# Finite exchange in the strong-coupling Kondo lattice

Take a lattice of localized spins with one orbital per site for mobile electrons. If the antiferromagnetic exchange $J$ on each site is infinite, the model reduces to an infinite-$U$ Hubbard model. The assumption examined here is $J\to\infty$. At finite $J$ the first correction is of order $t^2/J$, where $t$ is the hopping between sites. On a triangular lattice its size at the band edge depends on the sign of $t$.

## The model and its limit

The Hamiltonian is

$$H=H_t+H_J,\qquad H_t=-t\sum_{\langle ij\rangle}(T_{ij}+T_{ji}),\qquad H_J=J\sum_i \mathbf S_i\cdot\mathbf s_i ,$$

$$T_{ij}=\sum_\sigma c^\dagger_{i\sigma}c_{j\sigma}.$$

Each nearest-neighbour bond $\langle ij\rangle$ is counted once. The operator $T_{ij}$ moves an electron from $j$ to $i$. $\mathbf S_i$ is the localized spin 1/2, created by $f^\dagger_{i\sigma}$, and $\mathbf s_i$ is the spin of the mobile electrons on site $i$, both in units of $\hbar$. The exchange has $J>0$, while $t$ may have either sign. There are $N$ sites and $N_c=n_cN$ mobile electrons, with $n_c<1$.

A single site has these levels of $H_J$:

| Mobile electrons on the site | State | Energy |
|---|---|---|
| 1 | singlet | $-3J/4$ |
| 1 | triplet | $+J/4$ |
| 0 or 2 | unscreened localized spin | $0$ |

The lowest energy of $H_J$ is $E_0=-3JN_c/4$. It is reached when every mobile electron sits alone on a site and forms a singlet. The other $N-N_c$ sites are empty of mobile electrons and carry unscreened spins. These states span the low-energy space, and $P$ denotes the projector onto it.

Write the singlet as

$$b_i^\dagger=\frac{1}{\sqrt2}\left(c^\dagger_{i\uparrow}f^\dagger_{i\downarrow}-c^\dagger_{i\downarrow}f^\dagger_{i\uparrow}\right).$$

Let an electron hop from a singlet on $j$ to an unscreened spin on $i$:

$$T_{ij}\,b_j^\dagger f^\dagger_{i\uparrow}|0\rangle=\frac{1}{\sqrt2}\,f^\dagger_{i\uparrow}\left(c^\dagger_{i\uparrow}f^\dagger_{j\downarrow}-c^\dagger_{i\downarrow}f^\dagger_{j\uparrow}\right)|0\rangle .$$

The second term equals $+\frac{1}{\sqrt2}c^\dagger_{i\downarrow}f^\dagger_{i\uparrow}f^\dagger_{j\uparrow}|0\rangle$. In the target state $b_i^\dagger f^\dagger_{j\uparrow}|0\rangle$ the same product has the coefficient $-\frac{1}{\sqrt2}$. The overlap is therefore $-\frac12$:

$$P\,T_{ij}\,b_j^\dagger f^\dagger_{i\sigma}|0\rangle=-\tfrac12\,b_i^\dagger f^\dagger_{j\sigma}|0\rangle .$$

Spin rotation symmetry gives the same factor for both $\sigma$.

The operators $b^\dagger$ are products of two fermion operators and commute with each other on different sites. The unscreened spins keep their fermion statistics. Calling their creation operators $a^\dagger_{i\sigma}$, one obtains

$$PHP=-\frac{3J}{4}N_c+\frac t2\sum_{\langle ij\rangle\sigma}P\left(a^\dagger_{i\sigma}a_{j\sigma}+a^\dagger_{j\sigma}a_{i\sigma}\right)P .$$

A site holds at most one $a$ fermion, and a singlet site is its vacancy. This is the infinite-$U$ Hubbard model with density $1-n_c$. In the convention where hopping enters as $-t_H$, it has $t_H=-t/2$.

Removing a mobile electron from a singlet creates an $a$ fermion, so the $a$ fermions are holes with respect to electrons. If they form a paramagnetic Fermi liquid that obeys Luttinger's theorem, their density is $1-n_c$ and the complementary electron volume is that of $2-(1-n_c)=1+n_c$ electrons per site.

## Where infinite exchange enters

The assumption enters when $H$ is replaced by $PHP$. A hop also produces states outside the low-energy space, and these are of two kinds:

- An electron arriving at an unscreened spin can form a triplet. This replaces a singlet by a triplet and costs $J$.
- An electron arriving at another singlet leaves one site empty and one doubly occupied. This destroys two singlets and costs $3J/2$.

For $J\to\infty$ both kinds drop out. For finite $J$ they act as intermediate states. With $Q=1-P$, second-order degenerate perturbation theory gives

$$H_2=-P\,H_t\,Q\,\frac{1}{H_J-E_0}\,Q\,H_t\,P .$$

The second hop has to remove the excitation made by the first one. It must therefore take an electron away from the excited site. That electron either returns to its origin or moves on to a third site.

## The second-order processes

**Return between two singlets.** In a singlet the mobile electron has either spin with equal weight, so $\langle c^\dagger_\sigma c_{\sigma'}\rangle=\langle c_\sigma c^\dagger_{\sigma'}\rangle=\delta_{\sigma\sigma'}/2$. For one direction of hopping,

$$\langle T_{ij}^\dagger T_{ij}\rangle=\sum_{\sigma\sigma'}\langle c^\dagger_{j\sigma}c_{j\sigma'}\rangle\langle c_{i\sigma}c^\dagger_{i\sigma'}\rangle=\tfrac12 .$$

Two directions contribute a total of $t^2$. Division by the cost $3J/2$ gives the bond energy $-2t^2/(3J)$.

**Return between a singlet and an unscreened spin.** The electron can hop in one direction, and $\langle T_{ij}^\dagger T_{ij}\rangle=1$. The singlet part of the resulting state has weight $(-\frac12)^2=\frac14$ and lies inside the low-energy space. The triplet part has weight $\frac34$ and costs $J$. The bond energy is $-3t^2/(4J)$.

**Transfer across a singlet.** Let $i$ and $j$ be singlets and $k$ an unscreened spin. One electron hops from $i$ to $j$, then one hops from $j$ to $k$. Site $j$ is a singlet before and after, so $c_{j\sigma'}c^\dagger_{j\sigma}$ contributes $\delta_{\sigma\sigma'}/2$:

$$P\,T_{kj}T_{ji}\,P=\tfrac12\,P\,T_{ki}\,P .$$

The factor $-\frac12$ found for a direct transfer makes the amplitude $-\frac14$. With the cost $3J/2$, the $a$ fermion moves from $k$ to $i$ with matrix element

$$-\frac{t^2}{3J/2}\left(-\frac14\right)=+\frac{t^2}{6J}.$$

**Transfer across an unscreened spin.** Let $i$ be a singlet, and let $j$ and $k$ carry unscreened spins. The electron moves from $i$ through $j$ to $k$. Without a projection on $j$, the amplitude is $-\frac12$ for moving the $a$ fermion from $k$ to $i$ while the one on $j$ stays.

The path through a singlet on $j$ belongs to the low-energy space and has to be subtracted. It has the factor $(-\frac12)^2=\frac14$ and moves the fermion on $j$ to $i$ and the one on $k$ to $j$. Compared with the direct result, the two fermions are exchanged. This gives a factor $+1$ if their total spin is 0 and $-1$ if it is 1.

The triplet amplitude is thus $-\frac12-\frac14=-\frac34$ for total spin 0 and $-\frac12+\frac14=-\frac14$ for total spin 1. With the cost $J$, the matrix elements are $+3t^2/(4J)$ and $+t^2/(4J)$. At finite $J$ the hopping of one unscreened spin therefore depends on the spin state it forms with a neighbour.

These four processes make up $H_2$ on a lattice with nearest-neighbour hopping.

## One unscreened spin on the triangular lattice

Choose lattice vectors $\mathbf a_1,\mathbf a_2$ such that the six neighbours lie at $\pm\mathbf a_1$, $\pm\mathbf a_2$ and $\pm(\mathbf a_1+\mathbf a_2)$. With $k_1=\mathbf k\cdot\mathbf a_1$ and $k_2=\mathbf k\cdot\mathbf a_2$, the sum of phase factors over the neighbours is

$$\gamma=2\cos k_1+2\cos k_2+2\cos(k_1+k_2)=\left|1+e^{ik_1}+e^{-ik_2}\right|^2-3 .$$

The absolute value lies between 0 and 3, so $-3\le\gamma\le6$. The lower limit is reached at $k_1=k_2=2\pi/3$ and the upper one at $\mathbf k=0$.

The two limits differ in magnitude, which is why the sign of $t$ matters. Reversing the sign of an orbital on one site of a triangle reverses two of its three hopping elements. Their product stays the same, so no such change of signs turns $t$ into $-t$.

Now let $N_c=N-1$, which leaves one unscreened spin. Of the $3N$ bonds, 6 join it to singlets and $3N-6$ join two singlets. The return processes add

$$-\frac{2t^2}{3J}(3N-6)-\frac{3t^2}{4J}\cdot 6=-\frac{2Nt^2}{J}-\frac{t^2}{2J}.$$

Transfers across a singlet follow two-step paths. The sum of phase factors over all two-step paths is $\gamma^2$. Six of these paths return to their start and are not transfers, so the transfer energy is $t^2(\gamma^2-6)/(6J)$.

Measured from $-3J(N-1)/4-2Nt^2/J$, the energy of the unscreened spin through second order is

$$\boxed{\;\varepsilon(\mathbf k)=\frac t2\,\gamma+\frac{t^2}{J}\left(\frac{\gamma^2}{6}-\frac32\right)\;}$$

The first term is the infinite-$J$ result, and the second is the correction. The slope of the band as a function of $\gamma$ is

$$\frac{d\varepsilon}{d\gamma}=\frac t2\left(1+\frac{2t\gamma}{3J}\right).$$

For $|t|<J/4$ it has no zero in the range of $\gamma$, so the band edges stay at $\gamma=-3$ and $\gamma=6$.

**Positive $t$.** The minimum lies at $\gamma=-3$. There the transfer term is $+t^2/(2J)$ and the return term is $-t^2/(2J)$. They cancel:

$$\varepsilon_{\min}=-\frac{3t}{2}+0\cdot\frac{t^2}{J}.$$

**Negative $t$.** The minimum lies at $\gamma=6$. The transfer term is $+5t^2/J$, and the return term is again $-t^2/(2J)$:

$$\varepsilon_{\min}=-3|t|+\frac{9t^2}{2J}.$$

The correction reduces the magnitude of this edge energy by the fraction $3|t|/(2J)$.

The curvature also changes. At an edge the gradient of $\gamma$ vanishes, so the inverse effective mass is proportional to $d\varepsilon/d\gamma$. It is multiplied by $1-2t/J$ at the minimum for $t>0$ and by $1-4|t|/J$ at the minimum for $t<0$. An unchanged edge energy for $t>0$ thus goes with a changed mass.

## Size in a model channel

Consider a two-dimensional channel modelled as a triangular lattice of localized spins. The assumed parameters are $J=$ 20 meV and $|t|=$ 2 meV, which gives $|t|/J=$ 0.100. The results below belong to this model, with one unscreened spin and terms through order $t^2/J$.

| Quantity | $t>0$ | $t<0$ |
|---|---|---|
| Lower edge for $J\to\infty$ (meV) | −3 | −6 |
| Second-order shift of this edge (meV) | 0 | 0.900 |
| Bandwidth for $J\to\infty$ (meV) | 9 | 9 |
| Bandwidth with the correction (meV) | 9.90 | 8.10 |
| Reduction of inverse mass at the lower edge (%) | 20 | 40 |

The bandwidth follows from the difference of $\varepsilon$ at the two edges:

$$W=\frac{9|t|}{2}\left(1+\frac tJ\right).$$

The correction widens the band for positive $t$ and narrows it for negative $t$. For $t<0$ the lower edge loses 15 % of its infinite-$J$ magnitude.

At the band minimum for positive $t$, the curves with and without the correction meet, whereas for negative $t$ the correction lifts the minimum at $\mathbf k=0$. The plot shows $\varepsilon(\mathbf k)$ along $k_1=k_2$ for $J=$ 20 meV and $|t|=$ 2 meV, in the limit $J\to\infty$ and through second order, with each energy measured from the reference used for the boxed band.

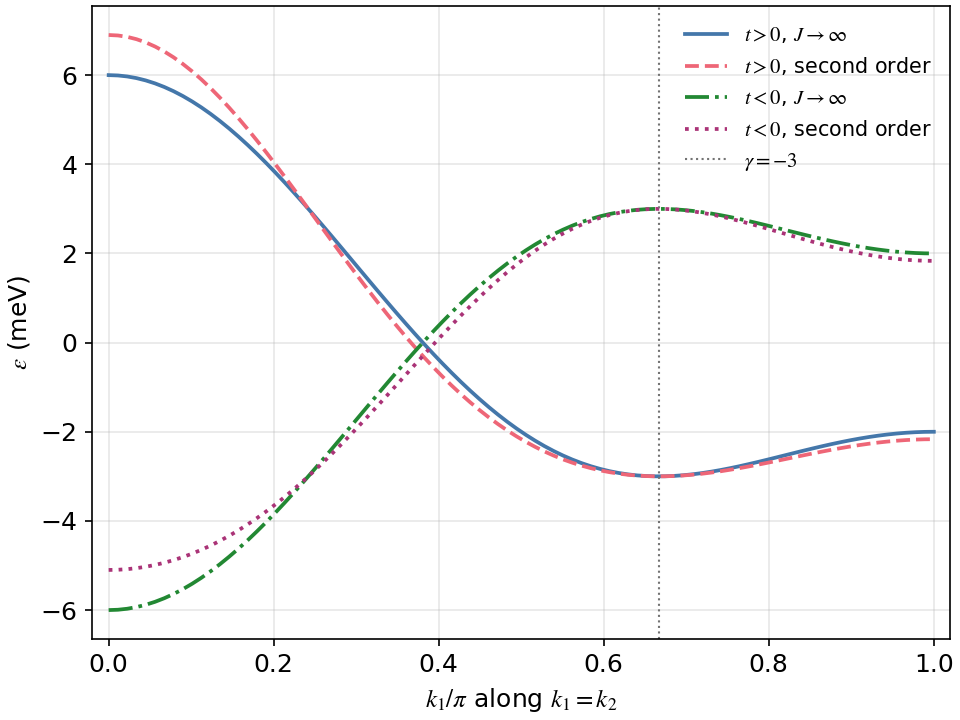

The same formulas tell how large $J$ has to be for a chosen tolerance. Let the inverse mass change by at most a fraction $p$. Then

$$J\ge\frac{2t}{p}\quad(t>0),\qquad J\ge\frac{4|t|}{p}\quad(t<0).$$

For $p=$ 5 % and the assumed $|t|$, the second-order estimate requires $J$ of at least 80 meV for positive $t$ and 160 meV for negative $t$.

## A check on one triangle

Three sites joined by three bonds contain all four processes, and the full Hamiltonian can be diagonalised numerically. The matrix that connects neighbouring sites has the eigenvalues $\alpha=2$ and, twice, $\alpha=-1$.

With two mobile electrons there is one unscreened spin. One bond joins two singlets, and two bonds join a singlet to the unscreened spin. The same counting as above yields

$$E=-\frac{3J}{2}+\frac{t\alpha}{2}+\frac{t^2}{J}\left(\frac{\alpha^2}{6}-\frac52\right).$$

With one mobile electron there are two unscreened spins. For total spin 0 the pair is symmetric under exchange of its sites. For total spin 1 it is antisymmetric, and with the sites in cyclic order this reverses the sign of both transfer terms:

$$E_{S=0}=-\frac{3J}{4}+\frac{t\alpha}{2}+\frac{t^2}{J}\left(-\frac32+\frac{3\alpha}{4}\right),$$

$$E_{S=1}=-\frac{3J}{4}-\frac{t\alpha}{2}-\frac{t^2}{J}\left(\frac32+\frac{\alpha}{4}\right).$$

To isolate the second-order coefficient numerically, follow one level at $t=+xJ$ and $t=-xJ$ with $x=$ 0.005. Averaging the two energies removes the odd powers of $t$. Subtracting the energy at $t=0$ and dividing by $x^2J$ leaves the coefficient of $t^2/J$, up to terms of order $x^2$.

| Mobile electrons | Level | Coefficient from the formulas | Coefficient from diagonalisation |
|---|---|---|---|
| 2 | $\alpha=-1$ | $-7/3$ | −2.3334 |
| 2 | $\alpha=2$ | $-11/6$ | −1.8333 |
| 1 | $S=1$, $\alpha=2$ | $-2$ | −1.9999 |
| 1 | $S=0$, $\alpha=-1$ | $-9/4$ | −2.2499 |

The triangle also shows what is left after second order at the ratio $|t|/J$ of the model channel. For two mobile electrons and $t>0$, the second-order term of the ground-state energy has the magnitude 0.467 meV, and the formula differs from the diagonalised energy by 0.0088 meV. For $t<0$ the corresponding values are 0.367 meV and 0.036 meV. These remainders belong to the three-site cluster.

For the extended triangular lattice, the premises of the boxed band are one unscreened spin, nearest-neighbour hopping and truncation after order $t^2/J$. The results for its edges also use $|t|<J/4$. At a finite density of unscreened spins, the transfer across an unscreened spin joins the other three processes, and $H_2$ then contains a spin-dependent interaction.